\section*{Why is the centroid of a core line and its satellites the Koopmans energy?}

\subsection*{Question}

I model the Al 2p photoemission spectrum as a main line followed by equally spaced plasmon satellites with Poisson weights. The Manne--\AA{}berg sum rule states that in the sudden limit the intensity-weighted mean ionisation energy, taken over main line, shake-up and shake-off, equals the Koopmans value:
\begin{equation}\label{eq:rule}
\sum_n w_n I_n=-\varepsilon_i ,\qquad \sum_n w_n=1,\qquad
w_n=\bigl|\langle\Psi_n|a_i|\Phi\rangle\bigr|^2 .
\end{equation}
Here $\Phi$ is the $N$-electron Hartree--Fock state, $a_i$ removes an electron from the orbital of energy $\varepsilon_i$, and $\Psi_n$ is the state of the $(N-1)$-electron ion with ionisation energy $I_n$.

The $\Psi_n$ contain all the relaxation and correlation of the ion, whereas $\varepsilon_i$ belongs to frozen orbitals. How can the two sides be equal? Can this be shown in two independent ways, and what does each way assume? From which energy of the $N$-electron system are the $I_n$ measured? And how do I get the relaxation energy from my Poisson series?

\subsection*{Answer}

The rule holds as written when the $I_n$ are measured from the energy expectation value of the initial state $\Phi$ itself.

\subsubsection*{Conventions and the sudden limit}

The nuclei are fixed, and an electron at rest in the vacuum has zero energy. In a basis of orthonormal spin orbitals $\varphi_p$, with $\{a_p,a_q^\dagger\}=\delta_{pq}$, one Hamiltonian describes every electron number:
\begin{equation}\label{eq:H}
H=\sum_{pq}h_{pq}\,a_p^\dagger a_q
+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r .
\end{equation}
The operator $h$ contains the kinetic energy and the attraction of the nuclei. With $v$ the electron repulsion, $\langle pq\|rs\rangle=\langle pq|v|rs\rangle-\langle pq|v|sr\rangle$, where the first index of bra and ket belongs to electron 1 and the second to electron 2. This integral changes sign under $p\leftrightarrow q$ and under $r\leftrightarrow s$.

For a normalised initial state $\Phi$ and orthonormal ion eigenstates $\Psi_n$, define
\begin{equation}\label{eq:defs}
E_\Phi=\langle\Phi|H|\Phi\rangle,\qquad H\Psi_n=E_n\Psi_n,\qquad I_n=E_n-E_\Phi .
\end{equation}
The label $n=0$ marks the main line, taken to be a discrete level. The other discrete levels give the shake-up lines, and the continuum, in which a second electron is free, gives the shake-off. Every sum over $n$ includes the integral over this continuum. Both $\Phi$ and $a_i\Phi$ are taken to have finite mean-square energy.

When $\Phi$ is a determinant with the set $O$ of occupied orbitals, the orbital energy is the diagonal element of the Fock operator,
\begin{equation}\label{eq:eps}
\varepsilon_i=h_{ii}+\sum_{j\in O}\langle ij\|ij\rangle .
\end{equation}
For canonical Hartree--Fock orbitals the Fock operator is diagonal, and this element is its eigenvalue.

The sudden limit is the following premise. The photoelectron leaves in an orbital $k$ that is empty in $\Phi$ and in the ion states reached, and it does not interact with the ion, so the final state is $a_k^\dagger\Psi_n$. For a coupling to light $D=\sum_{pq}d_{pq}a_p^\dagger a_q$, the condition $a_k\Phi=0$ gives the amplitude
\begin{equation}\label{eq:amp}
\langle\Psi_n|a_kD|\Phi\rangle=\langle\Psi_n|[a_k,D]|\Phi\rangle
=\sum_q d_{kq}\langle\Psi_n|a_q|\Phi\rangle .
\end{equation}
We keep the term $q=i$ and take the product of $|d_{ki}|^2$ and the density of photoelectron states to be constant across the spectrum. The golden rule then makes the intensity of line $n$ proportional to $w_n$.

\subsubsection*{First derivation: completeness and the energies of two determinants}

Let $\Phi$ be a determinant with $i\in O$. Then $a_i\Phi$ is, up to a sign, the normalised determinant $\Phi^{(i)}$ built from the other $N-1$ orbitals, all unchanged. Expand this frozen state in the complete set of ion eigenstates:
\begin{equation}
\Phi^{(i)}=\sum_n c_n\Psi_n,\qquad c_n=\langle\Psi_n|\Phi^{(i)}\rangle,\qquad |c_n|^2=w_n .
\end{equation}
Its norm and its energy expectation value are
\begin{equation}\label{eq:closure}
1=\sum_n w_n,\qquad
\langle\Phi^{(i)}|H|\Phi^{(i)}\rangle=\sum_n w_nE_n .
\end{equation}
The first relation is the normalisation in \eqref{eq:rule}. Multiplying it by $E_\Phi$ and subtracting it from the second gives
\begin{equation}\label{eq:diff}
\sum_n w_nI_n=\langle\Phi^{(i)}|H|\Phi^{(i)}\rangle-\langle\Phi|H|\Phi\rangle .
\end{equation}
The relaxed, correlated states have dropped out, and two determinant energies remain.

To evaluate them, take a determinant of $m$ orthonormal orbitals and write the Hamiltonian in coordinates as $H=\sum_\mu h(\mu)+\sum_{\mu<\nu}v(\mu,\nu)$. Because $H$ is symmetric in the electrons, the $m!$ permutations in the bra contribute equally and cancel the normalisation factor $1/m!$. The energy is therefore a single sum over permutations $P$ of product states,
\begin{equation}
E=\sum_P \mathrm{sgn}(P)\,
\langle\varphi_1\cdots\varphi_m|H|\varphi_{P1}\cdots\varphi_{Pm}\rangle .
\end{equation}
An electron on which a term of $H$ does not act contributes an overlap, which vanishes unless $P$ leaves its orbital in place. For $h(\mu)$ this selects the identity. For $v(\mu,\nu)$ it selects the identity and the transposition of $\mu$ and $\nu$, the latter with a minus sign. For an occupied set $O$ we obtain
\begin{equation}\label{eq:det}
E[O]=\sum_{j\in O}h_{jj}+\frac12\sum_{j,l\in O}\langle jl\|jl\rangle .
\end{equation}

Removing $i$ from $O$ deletes $h_{ii}$ from the first sum, and the row $j=i$ and the column $l=i$ from the second. Their common element $\langle ii\|ii\rangle$ is zero, and row and column are equal because $\langle ji\|ji\rangle=\langle ij\|ij\rangle$. Hence
\begin{equation}\label{eq:koop}
E[O]-E[O\setminus\{i\}]=h_{ii}+\sum_{j\in O}\langle ij\|ij\rangle=\varepsilon_i .
\end{equation}
The right side of \eqref{eq:diff} is the negative of this difference, so $\sum_n w_nI_n=-\varepsilon_i$, which completes \eqref{eq:rule}.

\subsubsection*{Second derivation: the initial motion of the hole}

Now let $\Phi$ be any normalised state, determinant or not, in which orbital $i$ is fully occupied:
\begin{equation}\label{eq:full}
a_i^\dagger\Phi=0,\qquad\text{equivalently}\qquad a_i^\dagger a_i\Phi=\Phi .
\end{equation}
Treat the ionisation as a quench. The hole is created at $t=0$, and the amplitude for finding the system still in that state at time $t$, with the phase of $E_\Phi$ removed, is
\begin{equation}\label{eq:G}
G(t)=\langle\Phi|a_i^\dagger\,e^{-i(H-E_\Phi)t/\hbar}\,a_i|\Phi\rangle .
\end{equation}
By the spectral theorem, $G$ is the Fourier transform of the spectrum $A(I)=\sum_n w_n\delta(I-I_n)$:
\begin{equation}\label{eq:FT}
G(t)=\int A(I)\,e^{-iIt/\hbar}\,dI .
\end{equation}
The finite mean-square energy allows differentiation under the integral. The area and the first moment of the spectrum are thus the initial value and the initial slope of $G$:
\begin{equation}\label{eq:mom}
\int A\,dI=G(0),\qquad \int I\,A\,dI=i\hbar\,\dot G(0).
\end{equation}
Condition \eqref{eq:full} gives $G(0)=\langle a_i^\dagger a_i\rangle=1$, where angle brackets denote an expectation value in $\Phi$.

For the slope, differentiate \eqref{eq:G} and move $H$ to the right of $a_i$:
\begin{equation}\label{eq:slope}
i\hbar\,\dot G(0)=\langle a_i^\dagger(H-E_\Phi)a_i\rangle
=-\langle a_i^\dagger[a_i,H]\rangle+\langle a_i^\dagger a_i(H-E_\Phi)\rangle .
\end{equation}
In the last term $a_i^\dagger a_i$ acts on the bra and reproduces it. What is left is $\langle H\rangle-E_\Phi=0$, whether or not $\Phi$ is an eigenstate. Condition \eqref{eq:full} also gives $\langle[a_i,H]a_i^\dagger\rangle=0$, and including this zero turns the remaining product into an anticommutator:
\begin{equation}\label{eq:K}
i\hbar\,\dot G(0)=-\langle K\rangle,\qquad K=\bigl\{[a_i,H],a_i^\dagger\bigr\}.
\end{equation}

The operator $K$ follows from the anticommutation rules. They give $[a_i,a_p^\dagger a_q]=\delta_{ip}a_q$ and
\begin{equation}
[a_i,a_p^\dagger a_q^\dagger a_sa_r]
=\delta_{ip}\,a_q^\dagger a_sa_r-\delta_{iq}\,a_p^\dagger a_sa_r .
\end{equation}
On insertion into \eqref{eq:H} the two terms contribute equally, by the antisymmetry in $p$ and $q$, so
\begin{equation}\label{eq:comm}
[a_i,H]=\sum_q h_{iq}a_q+\frac12\sum_{qrs}\langle iq\|rs\rangle\,a_q^\dagger a_sa_r .
\end{equation}
Next we use $\{a_q,a_i^\dagger\}=\delta_{qi}$ and
\begin{equation}
\{a_q^\dagger a_sa_r,a_i^\dagger\}=\delta_{ri}\,a_q^\dagger a_s-\delta_{si}\,a_q^\dagger a_r .
\end{equation}
The antisymmetry in $r$ and $s$ again makes the two terms equal, and the result is a one-body operator:
\begin{equation}\label{eq:Kop}
K=h_{ii}+\sum_{qs}\langle iq\|is\rangle\,a_q^\dagger a_s .
\end{equation}
Equations \eqref{eq:mom}, \eqref{eq:K} and \eqref{eq:Kop} together give
\begin{equation}\label{eq:general}
\sum_n w_nI_n=-\bar\varepsilon_i,\qquad
\bar\varepsilon_i=h_{ii}+\sum_{qs}\langle iq\|is\rangle\,\langle a_q^\dagger a_s\rangle .
\end{equation}
The centroid is fixed by the one-particle density matrix before the quench. For a determinant, $\langle a_q^\dagger a_s\rangle$ equals $1$ when $q=s\in O$ and $0$ otherwise. Then $\bar\varepsilon_i$ reduces to the $\varepsilon_i$ of \eqref{eq:eps}, and \eqref{eq:rule} follows without the evaluation of any total energy.

\subsubsection*{The relaxation energy}

Define the relaxation energy as the distance from the main line to the Koopmans value, $\Delta=-\varepsilon_i-I_0$. Subtracting $I_0\sum_n w_n=I_0$ from both sides of the sum rule gives
\begin{equation}\label{eq:relax}
\Delta=\sum_{n\neq0}w_n\,(I_n-I_0).
\end{equation}
The relaxation energy is the sum of satellite weight times satellite excess energy. For a correlated initial state that satisfies \eqref{eq:full}, the same equation holds with $\bar\varepsilon_i$ in the definition of $\Delta$.

By \eqref{eq:closure}, $\Delta$ is also the energy of the frozen ion minus the eigenvalue $E_0$, so it includes the correlation energy of the ion along with the rearrangement of its orbitals. If the main line is the lowest level that carries weight, no term in \eqref{eq:relax} is negative. In that case $\Delta\geq0$, and a main line below the Koopmans value requires satellites above that value.

\subsubsection*{A model of the Al 2p line with plasmon satellites}

Take one 2p spin orbital, with annihilation operator $c$ and energy $\varepsilon_c$, and let the hole be stable. Represent the valence electrons by a single plasmon mode of energy $\hbar\omega$, with $[b,b^\dagger]=1$, on which the hole exerts a constant force:
\begin{equation}\label{eq:model}
H=\varepsilon_c\,c^\dagger c+\hbar\omega\,b^\dagger b+\lambda\,(1-c^\dagger c)(b+b^\dagger).
\end{equation}
The coupling $\lambda$ is real. The initial state has the core orbital filled and the oscillator in its vacuum $|0\rangle$, and it is an eigenstate with $E_\Phi=\varepsilon_c$. After the quench the oscillator is governed by
\begin{equation}
H_h=\hbar\omega\,b^\dagger b+\lambda(b+b^\dagger).
\end{equation}
Since $\langle0|H_h|0\rangle=0$, removing the electron with the oscillator frozen costs $-\varepsilon_c$, which is the Koopmans value of the model. Write $\beta=\lambda/\hbar\omega$ and $S=\beta^2$.

\paragraph{By stationary states.}
The shifted operator $B=b+\beta$ obeys $[B,B^\dagger]=1$ and gives $H_h=\hbar\omega\,(B^\dagger B-S)$. The ion eigenstates are the number states $|\tilde n\rangle$ of $B$. From $B|0\rangle=\beta|0\rangle$ follows the recursion $\sqrt{n+1}\,c_{n+1}=\beta c_n$ for $c_n=\langle\tilde n|0\rangle$, so that $c_n=c_0\beta^n/\sqrt{n!}$. Normalisation fixes $|c_0|^2=e^{-S}$, and
\begin{equation}\label{eq:poisson}
w_n=e^{-S}\frac{S^n}{n!},\qquad I_n=-\varepsilon_c-S\hbar\omega+n\hbar\omega .
\end{equation}
These weights obey $nw_n=Sw_{n-1}$, whence $\sum_n nw_n=S$. The mean energy of the plasmons therefore cancels the shift of the main line, and $\sum_n w_nI_n=-\varepsilon_c$.

\paragraph{By time evolution.}
Insert $\psi(t)=\exp[u(t)+z(t)b^\dagger]|0\rangle$ into $i\hbar\dot\psi=H_h\psi$ and use $b\psi=z\psi$. Comparing the coefficients of $b^\dagger\psi$ and of $\psi$ gives
\begin{equation}
i\hbar\dot z=\hbar\omega z+\lambda,\qquad i\hbar\dot u=\lambda z,\qquad z(0)=u(0)=0 .
\end{equation}
The solution is $z=\beta(e^{-i\omega t}-1)$ and $u=S(e^{-i\omega t}-1+i\omega t)$. Since $\langle0|\psi(t)\rangle=e^{u}$,
\begin{equation}\label{eq:Gmodel}
G(t)=\exp\!\left[\frac{i\varepsilon_ct}{\hbar}+S\left(e^{-i\omega t}-1+i\omega t\right)\right].
\end{equation}
Expanding in powers of $e^{-i\omega t}$ and comparing with \eqref{eq:FT} reproduces \eqref{eq:poisson}. The bracket multiplying $S$ starts at order $t^2$, so $i\hbar\dot G(0)=-\varepsilon_c$ for every coupling strength. This agrees with \eqref{eq:K}, because here $K=\varepsilon_c-\lambda(b+b^\dagger)$ has the vacuum expectation value $\varepsilon_c$.

Both methods give
\begin{equation}\label{eq:Dmodel}
\Delta=S\hbar\omega=\frac{\lambda^2}{\hbar\omega}=\hbar\omega\,\frac{w_1}{w_0}.
\end{equation}
If the weights of your Poisson series are the sudden-limit weights $w_n$, for which the photoelectron leaves without interacting with the ion, the relaxation energy is the satellite spacing times $w_1/w_0$.

\paragraph{Numbers.}
Assume for the model a plasmon energy of 15 eV, a mean plasmon number $S$ of 0.4, and a main-line binding energy of 73 eV measured from the Fermi level. Adding the work function of Al(100), 4.31 eV (compiled value, Tran 2019), refers the main line to the vacuum and puts $I_0$ at 77.31 eV. The following results rest on the assumed parameters and belong to the model.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $w_n$ & $I_n$ (eV) & $w_n(I_n-I_0)$ (eV)\\
\hline
0 & 0.6703 & 77.31 & 0\\
1 & 0.2681 & 92.31 & 4.022\\
2 & 0.0536 & 107.31 & 1.609\\
3 & 0.0072 & 122.31 & 0.322\\
4 and above & 0.0008 & 137.31 and above & 0.048\\
\hline
sum & 1 & & 6.000\\
\hline
\end{tabular}
\end{center}

The last column adds up to the relaxation energy $S\hbar\omega$ of 6.00 eV. The centroid $-\varepsilon_c$ lies at 83.31 eV, between the main line and the first satellite, at an energy where the model has no line.

If the spectrum is cut off after satellite $M\geq1$ and renormalised, the relation $nw_n=Sw_{n-1}$ places the centroid above the main line by
\begin{equation}\label{eq:window}
\Delta_M=\frac{\sum_{n=0}^{M}n\hbar\omega\,w_n}{P_M}=\Delta\,\frac{P_{M-1}}{P_M},
\qquad P_M=\sum_{n=0}^{M}w_n .
\end{equation}
Since $P_{M-1}<P_M$, a finite window underestimates $\Delta$. One, two and three satellites give 4.29, 5.68 and 5.96 eV.

How many satellites must the window contain for its centroid to reach the Koopmans value? The plot shows the full relaxation energy $\Delta=S\hbar\omega$ and the truncated values $\Delta_M$ for $M=1,2,3$ against $S$, at a fixed plasmon energy of 15 eV. At the assumed $S$ of 0.4 three satellites recover nearly all of $\Delta$, but stronger coupling moves weight beyond the window, and each $\Delta_M$ bends away below the straight line, the sooner the fewer satellites are kept.

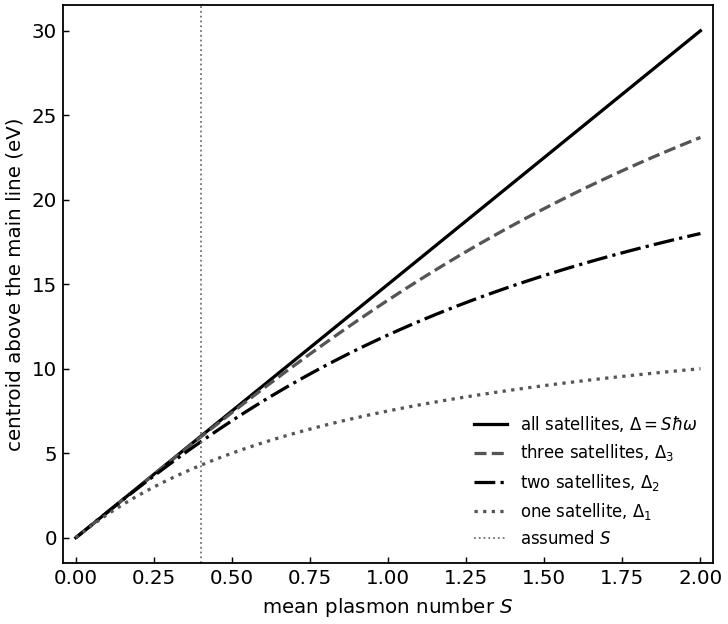

\subsubsection*{What each route assumes}

\paragraph{Both routes.}
Both use one Hamiltonian before and after the removal, finite mean-square energies, and the entire spectrum including the continuum. Neither approximates the states $\Psi_n$. The sudden limit enters through \eqref{eq:amp} and the premises stated with it, which identify the $w_n$ with relative intensities. The sum rule for the $w_n$ themselves makes no reference to the photoelectron.

\paragraph{The first route.}
It needs $\Phi$ to be a single determinant of orthonormal orbitals, because \eqref{eq:det} is the energy of such a state. It does not use the stationarity of the Hartree--Fock energy. The rule therefore holds for any determinant, with $\varepsilon_i$ defined by \eqref{eq:eps}, and the canonical Hartree--Fock equations serve to make that number an eigenvalue.

\paragraph{The second route.}
It needs the full occupation \eqref{eq:full} of the one orbital that is emptied, and leaves the other electrons free to be correlated. Its result $\bar\varepsilon_i$ contains their correlated density matrix in place of the Hartree--Fock one. If $H$ commutes with $a_i^\dagger a_i$, as in the plasmon model, $\Phi$ can be chosen as an eigenstate that satisfies \eqref{eq:full}, and the $I_n$ are then differences of eigenvalues.

For an eigenstate $\Phi$ in which orbital $i$ is partly occupied, the weights add up to $G(0)=\langle a_i^\dagger a_i\rangle<1$. Both halves of the anticommutator then contribute, and $H\Phi=E_\Phi\Phi$ gives
\begin{equation}\label{eq:partial}
\bar\varepsilon_i=\langle a_i(H-E_\Phi)a_i^\dagger\rangle-\sum_n w_nI_n .
\end{equation}
The extra term is the first moment of the spectrum for adding an electron to orbital $i$.

\paragraph{The reference energy.}
The first route uses $E_\Phi$ in \eqref{eq:diff}, and the second uses it to remove the last term of \eqref{eq:slope}. If the Hartree--Fock weights are kept but the ionisation energies are measured from the ground-state eigenvalue $E_{\rm gs}$ of the $N$-electron system, every line moves by the same amount:
\begin{equation}\label{eq:shift}
\sum_n w_n(E_n-E_{\rm gs})=-\varepsilon_i+(E_\Phi-E_{\rm gs}).
\end{equation}
By the variational principle the added term is not negative, and it equals the magnitude of the correlation energy of the initial state.

As an example, take two electrons on two sites with zero site energy, hopping element $-\tau<0$ and on-site repulsion $U>0$. The determinant with both electrons in the bonding orbital has $E_\Phi=-2\tau+U/2$ and $\varepsilon_i=-\tau+U/2$. Removing one electron leaves an eigenstate with $E_0=-\tau$, so $w_0=1$ and $I_0=\tau-U/2=-\varepsilon_i$, as \eqref{eq:rule} requires. The repulsion couples $\Phi$, with matrix element $U/2$, to the doubly occupied antibonding determinant of energy $2\tau+U/2$. The lower eigenvalue of this pair is negative, while the remaining states lie at $0$ and $U$, so it is the ground-state energy:
\begin{equation}
E_{\rm gs}=\frac U2-\sqrt{4\tau^2+\frac{U^2}{4}},\qquad
E_0-E_{\rm gs}=-\varepsilon_i+\sqrt{4\tau^2+\frac{U^2}{4}}-2\tau>-\varepsilon_i .
\end{equation}
The equality of the centroid with the Koopmans value thus depends on the reference $E_\Phi$. The satellite sum \eqref{eq:relax} is built from the differences $I_n-I_0=E_n-E_0$ and has the same value for either reference.